# Where may the exchange vector point?

Take two spins at sites A and B, with the bond along $z$. Spin–orbit coupling can add a term $\mathbf D\cdot(\mathbf S_A\times\mathbf S_B)$ to their energy, and we want the directions that symmetry leaves open to $\mathbf D$.

Move the surroundings by an operation with matrix $R$ that maps the pair onto itself. The vector becomes

$$\mathbf D'=\sigma\,\det(R)\,R\,\mathbf D .$$

The determinant is there because spins are axial vectors. The sign $\sigma$ is $+1$ if each site stays put and $-1$ if the sites are exchanged, since exchange reverses the cross product. Both spins are referred to the same axes.

If the surroundings, including any fields and ordered moments, are symmetric under the operation, moving them changes nothing. Then $\mathbf D'$ must equal $\mathbf D$.

On the screen I turn a trial $\mathbf D$ through two planes and plot how far each operation carries it, in units of its own length. This is pure geometry, with no material put in. The operations are a threefold axis along AB, the mirror plane $xz$, and a twofold axis along $y$ through the midpoint. The curves carry only numerals, so we have to work out which is which.

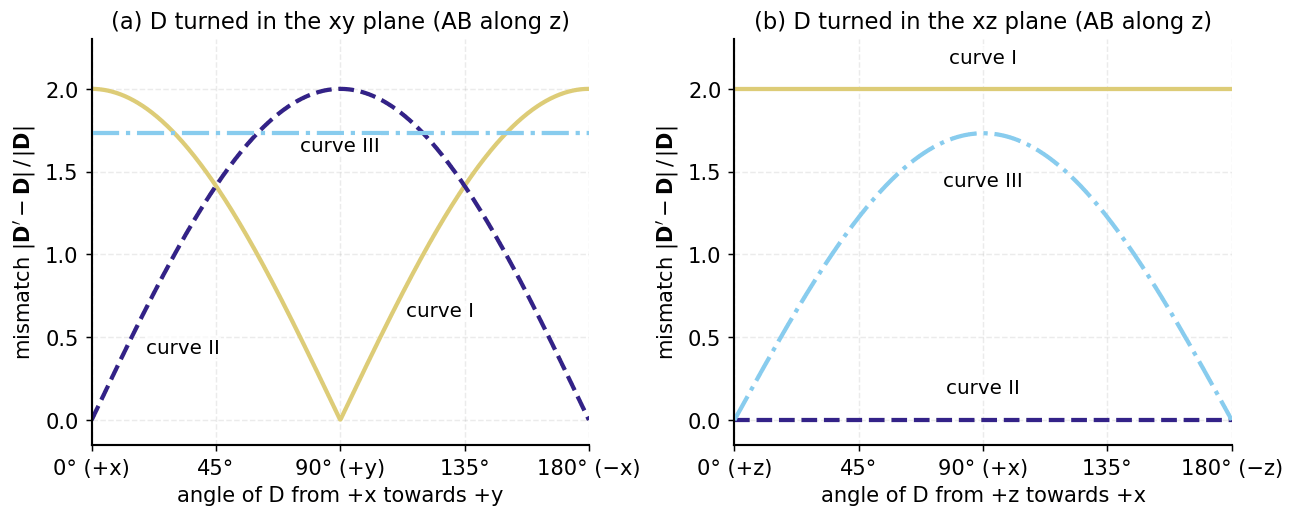

## Reading the curves

Start with the light blue dash-dotted curve. On the left it is flat; on the right it reaches the floor at both ends, where $\mathbf D$ lies along the bond. That is how a rotation about AB behaves. Its height on the left even tells you the angle: an arrow turned by $\varphi$ has its tip displaced by $2\sin(\varphi/2)$ of its length. A fourfold axis would give 1.41, a sixfold axis 1.00. Read the height, invert the formula, and you have the operation.

Now follow the yellow curve on the left down to its only zero. The direction written below it is the normal of the $xz$ mirror. On the right, $\mathbf D$ turns within the mirror plane itself, and yellow never leaves its maximum: every vector there is exactly reversed. So yellow is the mirror, and it permits only its normal.

Dark blue is the twofold axis. Look at it on the right: an entire plane of directions is allowed, the plane perpendicular to the axis. The exchange of sites does this. Without $\sigma$, the axis would have kept $\mathbf D$ along itself.

What if the surroundings have both the mirror and this twofold axis? Search both panels for a direction where yellow and dark blue are zero together. There is none, and the reason is simple: the two operations combined are inversion through the midpoint, which reverses every $\mathbf D$.

## A curve for you to draw

Here is a new operation: a fourfold improper axis along AB. Turn by $90^\circ$ about $z$, then reflect $z$ through the midpoint. Before I go on, sketch its curve in both panels.

The determinant is $-1$ and the sites are exchanged, so the two signs cancel and $\mathbf D'=R\,\mathbf D$. The part along the bond is reversed; the part across it turns by $90^\circ$.

On the left, your curve should be flat at $2\sin45^\circ=\sqrt2$, level with the points where yellow and dark blue cross. On the right, with $\theta$ the angle from $+z$, the two displacements are perpendicular, so their squares add:

$$\frac{|\mathbf D'-\mathbf D|}{|\mathbf D|}=\sqrt{4\cos^2\theta+2\sin^2\theta}.$$

It starts at 2, sinks to $\sqrt2$ at $+x$, and climbs back. It never reaches zero, and since the operation treats all directions around the bond alike, no other plane will help. The vector must vanish, **even when there is no inversion centre**.

Now change the turn from $90^\circ$ to a general $\varphi$ and keep the reflection. Your left-hand line moves to $2|\sin(\varphi/2)|$. It reaches the floor only when the turn disappears, leaving a plain mirror perpendicular to the bond. Then the whole left panel is allowed: $\mathbf D$ may point anywhere in the $xy$ plane.